\section*{GENERIC and a sheared liquid cell}

\textbf{Structure.} The state $x$ has energy $E(x)$ and entropy $S(x)$. GENERIC sets
\begin{equation}
\dot x = L\nabla E + M\nabla S,\qquad L^T=-L,\quad M^T=M\ge 0,
\end{equation}
with two degeneracy conditions at every $x$:
\begin{equation}
L\nabla S=0,\qquad M\nabla E=0 .
\end{equation}
It also demands the Jacobi identity of $L$, which the proofs below do not use.

\textbf{Model liquid.} An isolated periodic cube has edge $\ell$ and volume $V=\ell^3$. Density $\rho$, viscosity $\eta$ and specific heat $c$ are constant; the temperature is uniform (limit of large heat conductivity). The flow keeps the form
\begin{equation}
v_x=a(t)\cos(qy),\qquad q=2\pi/\ell .
\end{equation}
Advection and pressure gradient vanish, so $\dot a=-\Gamma a$ with $\Gamma=\eta q^2/\rho$. The kinetic energy is $\rho Va^2/4$. With $m=\rho V/2$, $p=ma$ and $\zeta=m\Gamma$,
\begin{equation}
E_{\rm kin}=\frac{p^2}{2m},\qquad \dot p=-\zeta a .
\end{equation}
Question: starting from $T_0$ and $a_0$, what is the final temperature $T_f$?

\section*{Wrong attempt (internal energy is missing)}

Take $x=p$ alone, with $L=0$ and
\begin{equation}
E=\frac{p^2}{2m},\qquad S=S_0-\frac{p^2}{2mT_0},\qquad M=\zeta T_0 .
\end{equation}
Then $M\,dS/dp=-\zeta a$, the correct friction force. The attempt continues:
\begin{equation}
M\frac{dE}{dp}=0\;\Rightarrow\;\dot E=0
\qquad\textbf{(wrong)}
\end{equation}
Energy is conserved within $p$, so none is left over for heating:
\begin{equation}
T_f=T_0\qquad\textbf{(wrong)}
\end{equation}

\section*{Symptom}

The equation of motion gives $p\to0$, hence $E\to0$. Directly,
\begin{equation}
\dot E=a\dot p=-\zeta a^2<0\qquad(a\neq0).
\end{equation}
An isolated cell loses its entire initial energy, against the claimed $\dot E=0$.

\section*{Faulty line}

The fault is $M\,dE/dp=0$. In fact $M\,dE/dp=\zeta T_0a\neq0$ for $a\neq0$. No other choice of $M$ helps: in one variable, $M\,dE/dp=0$ at $a\ne0$ forces $M=0$ and removes the friction. A second variable must receive the energy.

\section*{Mended derivation}

\textbf{Two laws.} Antisymmetry and the degeneracies give
\begin{align}
\dot E&=\nabla E\cdot L\nabla E+(M\nabla E)\cdot\nabla S=0,\\
\dot S&=-(L\nabla S)\cdot\nabla E+\nabla S\cdot M\nabla S
=\nabla S\cdot M\nabla S\ge0 .
\end{align}

\textbf{Cell.} Add the thermal entropy $s$, with heat capacity $C=\rho Vc$:
\begin{equation}
E=\frac{p^2}{2m}+CT(s),\quad T(s)=T_0e^{s/C},\quad S=s .
\end{equation}
Here $\nabla E=(a,T)$ and $\nabla S=(0,1)$. Take $L=0$ and
\begin{equation}
M=\zeta T\begin{pmatrix}1&-a/T\\-a/T&a^2/T^2\end{pmatrix}.
\end{equation}
Now $M\nabla E=0$, and
\begin{equation}
\dot p=-\zeta a,\qquad \dot s=\zeta a^2/T .
\end{equation}
The friction is unchanged; its work now appears as heat.

\textbf{Full Navier--Stokes--Fourier equations.} Let density $\rho$, momentum density $g=\rho v$ and entropy density $\sigma$ be periodic fields, with zero bulk viscosity and $\eta,\kappa\ge0$. Set
\begin{equation}
E=\int\Big[\frac{g^2}{2\rho}+u(\rho,\sigma)\Big]d^3r,\qquad S=\int\sigma\,d^3r .
\end{equation}
Subscripts on functionals denote functional derivatives: $E_\rho=\mu-v^2/2$, $E_g=v$, $E_\sigma=T$, where $\mu=\partial u/\partial\rho$ and $T=\partial u/\partial\sigma$. Any functional obeys $\dot A=\{A,E\}+(A,S)$. The $L$ part is
\begin{align}
\{A,B\}=-\int\big[&\rho(A_g\cdot\nabla B_\rho-B_g\cdot\nabla A_\rho)
+\sigma(A_g\cdot\nabla B_\sigma-B_g\cdot\nabla A_\sigma)\nonumber\\
&+g\cdot((A_g\cdot\nabla)B_g-(B_g\cdot\nabla)A_g)\big]d^3r .
\end{align}
Let $D(w)$ be the symmetric traceless gradient of $w$, and $\mathcal D_A=D(A_g)-(A_\sigma/T)D(v)$. The $M$ part is
\begin{equation}
(A,B)=\int\Big[2\eta T\,\mathcal D_A:\mathcal D_B
+\kappa T^2\,\nabla\frac{A_\sigma}{T}\cdot\nabla\frac{B_\sigma}{T}\Big]d^3r .
\end{equation}
Since $S_\sigma=1$ is uniform and $S_\rho=S_g=0$, $\{A,S\}=0$. Since $\mathcal D_E=0$ and $E_\sigma/T=1$, $(A,E)=0$. Integrate by parts and use $\rho\nabla\mu+\sigma\nabla T=\nabla P$, with $P=\rho\mu+\sigma T-u$:
\begin{align}
\partial_t\rho&=-\nabla\cdot(\rho v),\\
\partial_t g&=-\nabla\cdot(vg)-\nabla P+\nabla\cdot(2\eta D(v)),\\
\partial_t\sigma&=-\nabla\cdot(\sigma v)+\frac{2\eta D(v):D(v)+\nabla\cdot(\kappa\nabla T)}{T}.
\end{align}

\textbf{Fluctuations.} For finitely many variables, in the It\^o convention with summed indices,
\begin{equation}
dx_i=\big[L_{ij}\partial_jE+M_{ij}\partial_jS+k_B\partial_jM_{ij}\big]dt+B_{i\alpha}dW_\alpha,
\quad BB^T=2k_BM .
\end{equation}
The probability density $w$ obeys
\begin{equation}
\partial_tw=-\partial_i(wL_{ij}\partial_jE)
-\partial_i\big[M_{ij}(w\,\partial_jS-k_B\partial_jw)\big].
\end{equation}
Insert $w=f(E)e^{S/k_B}$ with $f\ge0$ smooth and $w$ normalisable. The second bracket becomes $-k_Bf'e^{S/k_B}M_{ij}\partial_jE=0$. The first term vanishes by antisymmetry, $L\nabla S=0$ and the premise $\partial_iL_{ij}=0$. So $w$ is stationary.

In the one-variable attempt the second bracket is $-k_Bf'e^{S/k_B}\zeta T_0a$, a nonzero probability current wherever $f'a\ne0$.

For the cell,
\begin{align}
dp&=-\zeta a\,dt+\sqrt{2k_B\zeta T}\,dW,\\
ds&=\Big[\frac{\zeta a^2}{T}-\frac{k_B\zeta}{m}-\frac{k_B\zeta a^2}{CT}\Big]dt
-a\sqrt{\frac{2k_B\zeta}{T}}\,dW .
\end{align}
One noise drives both variables. It\^o's formula gives $dE=0$ on each path.

\textbf{Linearisation.} At equilibrium $x_0$ let $\nabla S=\nabla E/T_0$, and put $\Phi=S-E/T_0$. The degeneracies give
\begin{equation}
\dot x=(M-T_0L)\nabla\Phi,\qquad \nabla\Phi(x_0)=0 .
\end{equation}
To first order in $x-x_0$ the forces $X=\nabla\Phi$ drive fluxes $\Lambda X$, with $\Lambda=M(x_0)-T_0L(x_0)$. Let $\epsilon$ be the diagonal matrix of time-reversal parities $\pm1$. If $\epsilon M\epsilon=M$ and $\epsilon L\epsilon=-L$ at $x_0$, then
\begin{equation}
\Lambda=\epsilon\Lambda^T\epsilon ,
\end{equation}
which is Onsager--Casimir symmetry. The liquid at rest meets both parity conditions: $g$ is odd, $\rho$ and $\sigma$ are even, $L$ couples $g$ to $\rho$ and $\sigma$, and $M$ couples $g$ to $g$ and $\sigma$ to $\sigma$. At fixed total mass $N$, replace $E$ in $\Phi$ by $E-\mu_0N$, where $\mu_0$ is the equilibrium value of $\mu$; $L$ and $M$ both annihilate $\nabla N$.

\section*{Size of the error}

Without noise, energy conservation gives $ma_0^2/2=C(T_f-T_0)$, so
\begin{equation}
T_f-T_0=\frac{a_0^2}{4c},\qquad
T(t)=T_0+\frac{a_0^2}{4c}\big(1-e^{-2\Gamma t}\big).
\end{equation}
The model liquid has assumed density 1000~kg/m$^3$, assumed specific heat 4000~J/(kg\,K) and assumed viscosity 0.001~Pa\,s. The cell has edge 1000~nm, initial temperature 300~K and initial amplitude 40~m/s.

Time $t$ is the variable in the plot of the kinetic energy, the heat gained since $t=0$ and their sum, all per unit mass, with these liquid and cell values held fixed and noise left out. The heat rises by exactly what the flow loses, so the sum stays constant; the wrong attempt has no variable for the rising curve.

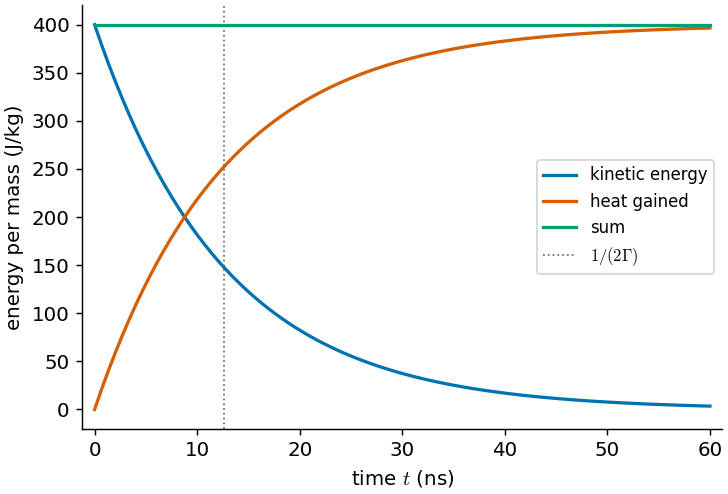

\begin{itemize}
\item Energy missing from the wrong attempt: 400~J/kg.
\item Kinetic-energy decay time $1/(2\Gamma)$: 12.7~ns.
\item Correct temperature rise: 0.100~K. The wrong attempt gives zero, so this is its error in $T_f$.
\end{itemize}